# Minimum tunnel-oxide thickness for direct-tunnelling retention

**Student:** A tungsten nanocrystal stores electrons, and a tunnel oxide separates it from the channel. I want the smallest oxide thickness $d$ that keeps the charge for a time $t_R$. What do you assume before you write a formula?

**Lecturer:** Five premises.

1. The electron moves along one axis $x$. The nanocrystal is at $x<0$, the oxide at $0<x<d$ and the channel at $x>d$.
2. Charge leaves by elastic direct tunnelling through this oxide and by no other path. An electron that has left does not return.
3. The barrier is rectangular. The conduction-band edge of the oxide lies a constant height $\phi>0$ above the electron's energy, and $\phi$ stays the same while charge leaves.
4. The channel has empty propagating states at the electron's energy.
5. In the nanocrystal, of width $L$ along $x$, the electron runs back and forth at speed $v_1$. It strikes the oxide once in every interval $t_a=2L/v_1$. Each stored electron is lost independently, with probability $T/t_a$ per unit time, where $T$ is the transmission probability per strike.

**Student:** I object to the fourth. The energy of the stored electron might face a band gap in the channel.

**Lecturer:** Then no outgoing wave carries current away, $T$ is zero, and this path sets no minimum thickness. The result we derive belongs to a channel that does offer such states.

## The wave in the oxide

**Student:** Fine. Which height goes into the decay constant? The metal's potential well is much deeper than $\phi$.

**Lecturer:** The Schrödinger equation in the oxide decides that. Let $m$ be the effective mass in the oxide, and measure energy from the electron's own level. Then

$$-\frac{\hbar^2}{2m}\psi''+\phi\,\psi=0
\quad\Rightarrow\quad
\psi''=k^2\psi,\qquad k=\frac{\sqrt{2m\phi}}{\hbar}.$$

The depth of the metal's well does not appear. What counts is the distance from the electron's level up to the oxide band edge.

**Student:** So the amplitude falls as $e^{-kd}$, you square it, and you are done?

**Lecturer:** Not yet. The oxide holds a growing and a decaying exponential, and both interfaces reflect. We have to match the waves. At each interface $\psi$ and $\psi'/m$ are continuous, with the local effective mass in the second condition. It is convenient to use

$$w=\frac{\hbar\psi'}{m},$$

because the probability current is then $\operatorname{Im}(\psi^*w)$. Let $v_2$ be the electron's speed in the channel, and define $v_b=\hbar k/m$ for the oxide. This $v_b$ has the unit of a speed, but it describes a decaying wave.

In the nanocrystal, take an incident wave of amplitude 1 and a reflected wave of amplitude $r$. In the channel, take an outgoing wave whose value at $x=d$ is $t$. At the two interfaces this gives

$$\psi(0)=1+r,\quad w(0)=iv_1(1-r),\qquad \psi(d)=t,\quad w(d)=iv_2t.$$

**Student:** And the oxide links the two ends?

**Lecturer:** Yes. The solution of $\psi''=k^2\psi$ with given values at $x=d$, evaluated at $x=0$, is

$$\psi(0)=\psi(d)\cosh kd-\frac{w(d)}{v_b}\sinh kd,$$

$$w(0)=w(d)\cosh kd-v_b\,\psi(d)\sinh kd.$$

The combination $\psi(0)+w(0)/(iv_1)$ equals 2, so $r$ drops out:

$$\frac{2}{t}=\left(1+\frac{v_2}{v_1}\right)\cosh kd+i\left(\frac{v_b}{v_1}-\frac{v_2}{v_b}\right)\sinh kd.$$

The incident current is $v_1$ and the transmitted current is $v_2|t|^2$. Their ratio is $T=(v_2/v_1)|t|^2$, hence

$$\frac1T=\frac{P\cosh^2kd+Q\sinh^2kd}{4v_1v_2v_b^2},$$

$$P=v_b^2(v_1+v_2)^2,\qquad Q=(v_b^2-v_1v_2)^2.$$

## From transmission to a time constant

**Student:** That is not an exponential. Where does $t_0e^{2kd}$ come from?

**Lecturer:** First we need the time constant. By the fifth premise the expected number $N$ of stored electrons obeys

$$\frac{dN}{dt}=-\frac{T}{t_a}N
\quad\Rightarrow\quad
N(t)=N(0)\,e^{-t/\tau},\qquad \tau=\frac{t_a}{T}.$$

Now expand $P$ and $Q$. The cross terms $\pm2v_1v_2v_b^2$ cancel in the sum, which factorises:

$$P+Q=(v_b^2+v_1^2)(v_b^2+v_2^2).$$

Define a time that does not contain $d$:

$$t_0=t_a\,\frac{(v_b^2+v_1^2)(v_b^2+v_2^2)}{16\,v_1v_2v_b^2}.$$

With it the time constant becomes

$$\tau=4t_0\,\frac{P\cosh^2kd+Q\sinh^2kd}{P+Q}.$$

**Student:** I still see hyperbolic functions.

**Lecturer:** Look at the fraction. Since $P$ and $Q$ are not negative, it is a weighted mean of $\cosh^2kd$ and $\sinh^2kd$, so it lies between them. Write $\varepsilon=e^{-2kd}$. Then $4\cosh^2kd=e^{2kd}(1+\varepsilon)^2$ and $4\sinh^2kd=e^{2kd}(1-\varepsilon)^2$, which gives

$$t_0e^{2kd}(1-\varepsilon)^2\le\tau\le t_0e^{2kd}(1+\varepsilon)^2.$$

For $\varepsilon\ll1$ we may therefore write

$$\tau\simeq t_0\,e^{2kd},$$

with a relative error of at most $2\varepsilon+\varepsilon^2$. The interface reflections you wanted to skip are all inside $t_0$.

## The thickness condition

**Student:** Now say what "retained for $t_R$" means. I don't accept a definition that appears after the answer.

**Lecturer:** The first definition is $\tau\ge t_R$: at time $t_R$ at least the fraction $1/e$ of the charge is still there. Insert the time constant and take the logarithm. Both sides are positive and the logarithm is increasing, so the inequality keeps its direction:

$$t_0e^{2kd}\ge t_R
\quad\Longleftrightarrow\quad
\boxed{d\ge d_{\min}=\frac{\ln(t_R/t_0)}{2k}}$$

The double arrow means that the thickness is both necessary and sufficient within the exponential form. At $d=d_{\min}$ we have $\varepsilon=t_0/t_R$, so the condition $\varepsilon\ll1$ reads $t_R\gg t_0$.

**Student:** A cell that keeps a fraction $1/e$ has lost more than half its charge. I would call that a failure.

**Lecturer:** Then demand a fraction $\eta$ of your own, with $0<\eta<1$. The requirement $e^{-t_R/\tau}\ge\eta$ means $\tau\ge t_R/\ln(1/\eta)$. The same logarithm gives

$$d\ge d_\eta=\frac{\ln(t_R/t_0)-\ln\ln(1/\eta)}{2k}.$$

For $\eta=1/e$ the second term vanishes and $d_{\min}$ returns. For $\eta>1/e$ we have $\ln(1/\eta)<1$, so its logarithm is negative and the oxide must be thicker.

**Student:** Suppose I then want ten times the retention time. Surely that costs a lot of oxide.

**Lecturer:** Replace $t_R$ by $10t_R$ at fixed $\eta$ and subtract:

$$\Delta d=\frac{\ln(10t_R/t_0)-\ln(t_R/t_0)}{2k}=\frac{\ln10}{2k}.$$

The step contains neither $t_R$ nor $t_0$ nor $\eta$. Each further decade costs the same thickness.

**Student:** That cuts both ways. If the oxide comes out thinner by $\Delta d$, I lose a whole decade.

**Lecturer:** Correct, because $e^{-2k\Delta d}=1/10$. The same step also answers a doubt about $t_0$: if its true value is ten times smaller than the one you used, you need one more $\Delta d$.

## What the deep work function does

**Student:** Where does tungsten enter?

**Lecturer:** Through $\phi$. Take the stored electron at the Fermi level of the nanocrystal, and leave out the shift of that level by the stored charge. Let the vacuum levels of metal and oxide line up at the interface. If $W$ is the metal's work function and $\chi$ the oxide's electron affinity, then

$$\phi=W-\chi.$$

At fixed $\chi$ and $m$, a deeper work function raises $\phi$ and hence $k$. The cost per decade falls as $\phi^{-1/2}$.

**Student:** But $v_b$ contains $k$, so $t_0$ changes as well.

**Lecturer:** It does, and a comparison of $d_{\min}$ between two metals has to recompute $t_0$. The cost per decade does not contain $t_0$, so its scaling stands.

## Numerical illustration

**Student:** Then give me a thickness for the tungsten cell.

**Lecturer:** For the nanocrystal I use the work function of polycrystalline bulk tungsten, $W=$ 4.55 eV (compiled value, Tran 2019). The rest is a model system with these assumed parameters:

- oxide electron affinity $\chi=$ 0.9 eV
- oxide effective mass $m=$ 0.5 free-electron masses
- nanocrystal width $L=$ 5 nm
- speed in the nanocrystal $v_1=$ 10⁶ m/s
- speed in the channel $v_2=$ 2 × 10⁵ m/s

The required time is $t_R=$ 3 × 10⁸ s, and your stricter criterion is $\eta=$ 0.8. The steps are:

| Quantity | Value |
|---|---|
| Barrier $\phi=W-\chi$ | 3.65 eV |
| Decay constant $k$ | 6.92 nm⁻¹ |
| Oxide parameter $v_b$ | 1.60 × 10⁶ m/s |
| Interval between strikes $t_a$ | 1.00 × 10⁻¹⁴ s |
| Prefactor $t_0$ | 1.13 × 10⁻¹⁴ s |
| $\ln(t_R/t_0)$ | 51.6 |
| $d_{\min}$, fraction $1/e$ kept | 3.73 nm |
| $d_\eta$, fraction $\eta$ kept | 3.84 nm |
| Cost per decade $\Delta d$ | 0.166 nm |

**Student:** And the exponential form? You promised a bound.

**Lecturer:** At $d_{\min}$ the relative error of $\tau$ is at most $2\varepsilon+\varepsilon^2=$ 7.5 × 10⁻²³, and at the thicker $d_\eta$ the bound is smaller still.

**Student:** So my stricter criterion needs 3.84 nm, and ten times the retention time needs 4.00 nm.

**Lecturer:** Yes, for this model cell. The extra decade adds 4.3 % to the thickness, while the retention time grows tenfold.

How does the retention time of this cell grow with the oxide thickness? The plot shows the time until the expected fraction of the charge still stored has fallen to $1/e$ or to $\eta=$ 0.8, with the barrier held at $\phi=$ 3.65 eV and the prefactor at $t_0=$ 1.13 × 10⁻¹⁴ s. On the logarithmic time axis the two criteria give parallel straight lines, and the stricter one reaches the required $t_R=$ 3 × 10⁸ s at the larger thickness.

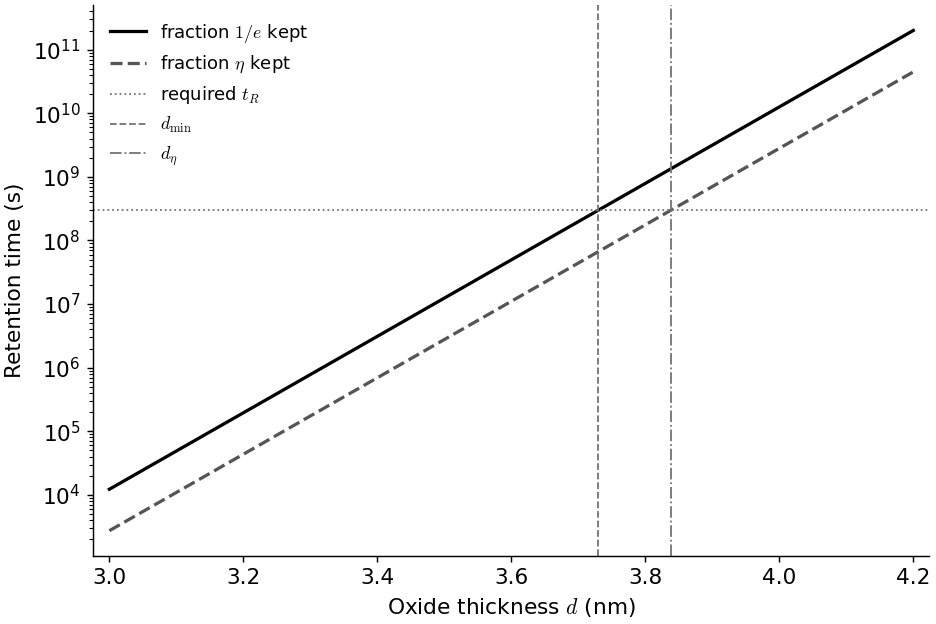

